Quadratic growth of fringe-induced underlap resistance

1. Premises and conventions

I want the resistance of the undoped stretch of a silicon nanosheet that lies under the spacer, next to the gate. Its electrons are induced by the field that leaves the gate sidewall and passes through the spacer. I first treat one surface of the sheet, and join the top and bottom surfaces at the end.

The coordinate x runs along the sheet surface, away from the gate, and y points from the surface into the spacer. The gate sidewall is the half-plane x = 0, y > 0. The silicon surface is the half-plane y = 0, x > 0. They meet at a right angle, and the spacer fills the quarter-space between them. Nothing depends on the third coordinate, along which the surface has width W.

My premises are these.

(a) The spacer is a linear, homogeneous dielectric of permittivity ε = ε_r ε₀ and holds no charge.

(b) The silicon surface is an equipotential, and so is the silicon behind it. I take its potential as zero.

(c) The silicon is undoped and its interface holds no trapped charge. Holes are left out.

(d) The electron mobility μ is constant along the surface.

(e) The current is small: I keep the voltage drop to first order in the current.

Let V_G be the gate voltage, and V₀ the gate voltage at which the spacer field vanishes while the silicon surface sits at its fixed potential. I define the overdrive as V = V_G − V₀ and take V > 0. The work-function difference is thereby absorbed in V₀, and the electrostatic problem has potential V on the sidewall and 0 on the silicon.

Premise (b) needs one clarification. An electron density that varies along x requires some variation of the surface potential. I set that variation to zero against V when I solve for the spacer field. In the transport step I use the gradient of the electrochemical potential, which contains drift and diffusion together.

2. Potential in the spacer

By premise (a) the potential φ obeys Laplace's equation in the quarter-space. I use polar coordinates r and θ about the corner line, with θ = 0 on the silicon and θ = π/2 on the gate. The boundary values are

φ(r, 0) = 0,  φ(r, π/2) = V.

I look for the bounded solution. It is unique: the difference of two such solutions is bounded and harmonic and vanishes on both faces away from the corner, so it vanishes everywhere by the extended maximum principle.

The boundary values contain no length. If φ(r, θ) is the bounded solution, then φ(λr, θ), for any λ > 0, is also bounded and harmonic with the same boundary values. Uniqueness makes the two equal. Hence φ does not depend on r, and Laplace's equation

∂²φ/∂r² + (1/r) ∂φ/∂r + (1/r²) ∂²φ/∂θ² = 0

reduces to d²φ/dθ² = 0. The solution is linear in θ, and the two boundary values fix it:

φ = (2/π) V θ = (2/π) V arctan(y/x).  (1)

The equipotentials are planes through the corner line, and the field lines are quarter circles from the gate to the silicon. A line that lands at distance x has length πx/2. The potential falls uniformly along it, so the field strength on it is V/(πx/2) = (2/π) V/x.

3. Fringe charge on the silicon

Differentiating (1) gives

∂φ/∂y = (2/π) V x/(x² + y²),

and therefore, at the silicon surface,

E_y(x, 0) = −∂φ/∂y = −(2/π) V/x.

The field points from the gate into the silicon, as it must for V > 0. I apply Gauss's law to a flat box with one face just inside the spacer and the other in the silicon behind the charge layer. By premise (b) there is no field at the second face, so the charge per area is

σ(x) = ε E_y(x, 0) = −2εV/(πx).

By premise (c) this charge consists of mobile electrons. With n_s for their number per area and q for the elementary charge,

q n_s(x) = 2εV/(πx).  (2)

The permittivity of silicon does not enter, because the field is evaluated on the spacer side of an equipotential.

I check the factor 2/π by a route that does not use the polar argument. I extend the sidewall to the full plane x = 0 and give its lower half the potential −V. By antisymmetry the potential vanishes on y = 0, so for y > 0 the problem is the same. The Poisson integral for the half-space x > 0 then gives

φ(x, y) = (V/π) ∫₀^∞ ds { x/[x² + (y − s)²] − x/[x² + (y + s)²] }.

Its y-derivative at y = 0 is

∂φ/∂y = (V/π) ∫₀^∞ ds 4xs/(x² + s²)² = (V/π) · 4x · 1/(2x²) = (2/π) V/x,

which agrees with (2).

4. From charge to resistance

Let E_F(x) be the electrochemical potential of the electrons, as an energy, and define the voltage U = −E_F/q. The current I, counted positive along +x, is

I = W μ n_s dE_F/dx = −W μ q n_s dU/dx.

At zero current E_F is constant even though n_s varies: drift and diffusion cancel. To first order in I, I may therefore use the density (2) of the zero-current state.

In the steady state, with no recombination and no leakage through the spacer, I is the same at each x. I solve for the voltage gradient and integrate from x₁ to x₂, with 0 < x₁ < x₂:

U(x₁) − U(x₂) = I ∫ dx/(W μ q n_s), taken from x₁ to x₂.

Inserting (2) gives the resistance of a slice of length dx,

dR = πx dx/(2μεVW),  (3)

and the integral of x is (x₂² − x₁²)/2. The result is

R = π(x₂² − x₁²)/(4μεVW).  (4)

The units agree: με has the unit m²/(V s) · A s/(V m) = A m/V², so μεVW has the unit A m²/V. Dividing m² by this leaves V/A.

5. What the square means

The quadratic growth has one cause. The field lines lengthen in proportion to x, so the induced charge falls as 1/x, so the resistance per length rises as x. One integration turns this into x².

The corner is harmless for the resistance. As x₁ → 0 the charge density diverges, but R tends to the finite value πx₂²/(4μεVW). In that limit, doubling the underlap multiplies R by four.

The far part of the segment counts most. I cut it at its midpoint x_m = (x₁ + x₂)/2. The two halves have equal length, so their resistances stand in the ratio of their mean positions:

R_outer/R_inner = (x₂ + x_m)/(x_m + x₁) = (3x₂ + x₁)/(x₂ + 3x₁).

For x₁ → 0 this ratio is 3.

If the outer end moves from x₂ to x₂ + δ, the relative change of R is

ΔR/R = (2x₂δ + δ²)/(x₂² − x₁²).  (5)

By (4), the absolute change is ΔR = π(2x₂δ + δ²)/(4μεVW), which for a given shift δ > 0 grows with x₂.

6. The price of a low permittivity

By (4), halving ε doubles R. The same change lowers the fringe capacitance between the sidewall and the segment. At fixed surface potential this capacitance is

C = W ∫ d(q n_s)/dV dx = (2εW/π) ln(x₂/x₁).  (6)

Halving ε halves C. In the product the permittivity and the width cancel:

RC = (1/2) (x₂² − x₁²) ln(x₂/x₁)/(μV).  (7)

Within these premises, the choice of spacer permittivity trades resistance against capacitance at a fixed product.

The cancellation does not depend on the right angle. For another shape of the boundaries, a homogeneous spacer still gives q n_s = εV g(x), where g > 0 is fixed by the geometry. Then

RC = (1/μV) · ∫ dx/g · ∫ g dx ≥ (x₂ − x₁)²/(μV),

by the Cauchy–Schwarz inequality. Equality requires a constant g, that is, a uniform induced charge. The product (7) lies above this bound because the fringe charge is unevenly distributed.

7. A source wall behind the spacer

An inner spacer has a second side. I now let it end at x = L on the vertical wall of the source, and let the doped extension reach from that wall to x₂ < L. I take the wall and the surface of the extension at the same potential zero as the undoped surface. The spacer then fills the half-strip 0 < x < L, y > 0, with potential V on x = 0 and zero on the other two sides.

Equation (1) is (2/π) V times the argument of the complex number z = x + iy. I replace z by sin(kz), where k is fixed by kL = π/2:

φ_L = (2/π) V arg sin(kz) = (2/π) V arctan[ cot(kx) tanh(ky) ].

This is harmonic, since it is the imaginary part of an analytic function: sin(kz) has no zero inside the half-strip. The boundary values follow side by side. On x = 0 the sine is i sinh(ky), with argument π/2, so φ_L = V. On y = 0 it is sin(kx) > 0, with argument zero. On x = L it is cosh(ky) > 0, again with argument zero. The function is bounded, so it is the bounded solution.

Its normal derivative at the silicon gives

q n_s = (εV/L) cot(kx).  (8)

For L → ∞ at fixed x this returns to 2εV/(πx). The resistance follows as in section 4:

R_L = (L/(μεVW)) ∫ tan(kx) dx
  = (L/(kμεVW)) ln[ cos(kx₁)/cos(kx₂) ].  (9)

For 0 < u < π/2 we have tan u > u, because both sides vanish at u = 0 and the derivative of tan u exceeds 1 for u > 0. With u = kx, each slice in (9) has more resistance than the same slice in (3). Hence R_L > R: the source wall takes over field lines that would otherwise have ended on the sheet. Equation (4) is the limit of (9) for a distant wall.

8. Numerical illustration: a nanosheet with an inner spacer

I take a model silicon nanosheet of width W = 30 nm with a SiOCN inner spacer. The relative permittivity of the spacer is assumed to be ε_r = 4, and the electron mobility is assumed to be μ = 100 cm²/(V s). The overdrive is V = 0.5 V. The undoped segment runs from x₁ = 1 nm to x₂ = 5 nm. The resistances below are those of this model.

From (2), the electron density is 7.04 × 10¹² cm⁻² at x₁ and 1.41 × 10¹² cm⁻² at x₂. Equation (4) gives, for one surface,

R = 3550 Ω.

The top and bottom surfaces have equal spacers and conduct in parallel. I leave out the narrow side faces of the sheet. One end of the sheet then has the underlap resistance

R/2 = 1770 Ω.

The outer half of the segment has 2 times the resistance of the inner half. If the extension junction recedes from the gate side by 0.5 nm, so that x₂ grows by this amount, (5) gives a rise of R by 21.9 percent.

The fringe capacitance (6) of one surface is 1.09 × 10⁻¹⁸ F, and the product RC is 3.86 × 10⁻¹⁵ s. Both surfaces together have half the resistance and twice the capacitance, so the product is unchanged. The Cauchy–Schwarz bound for the same length, mobility and overdrive is 3.20 × 10⁻¹⁵ s.

Now I put the source wall at L = 8 nm. Equation (9) gives R_L = 4360 Ω for one surface and R_L/2 = 2180 Ω for the sheet end. The ratio R_L/R is 1.23, which is the correction that the finite spacer makes to the quadratic law in this geometry.

The plot below shows the resistance of one surface against the outer end x₂, from (4) and from (9) with the source wall at L = 8 nm and at 12 nm; x₁ = 1 nm, W, ε_r, μ and V are held at the values above. Both curves with a wall lie above the quadratic law, and their distance from it widens as x₂ grows. The more distant wall gives the smaller correction.

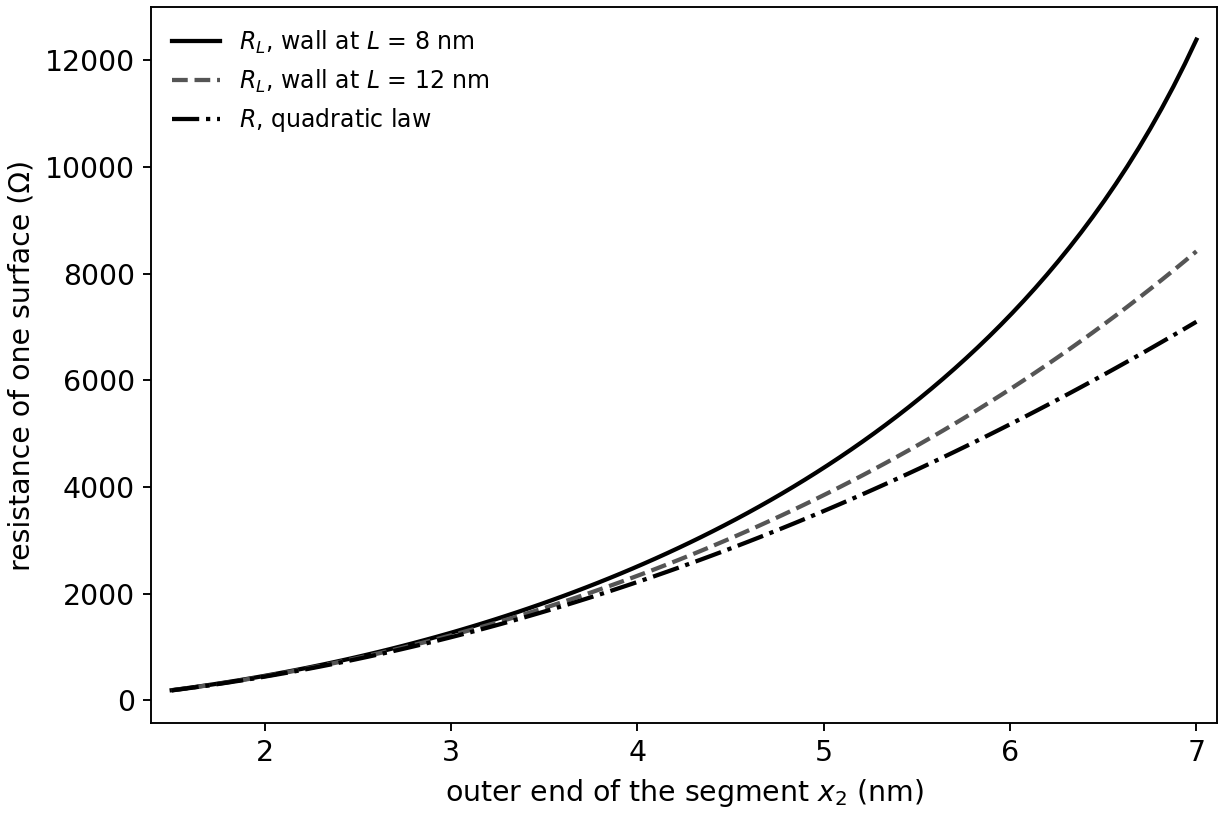

Last, I check premise (e). A current of 10 µA through the sheet drops 21.8 mV along the segment when I use R_L/2. This is less than a tenth of the overdrive. For the model with the source wall, the underlap resistance at one end of the sheet is therefore 2180 Ω, against 1770 Ω from the quadratic law.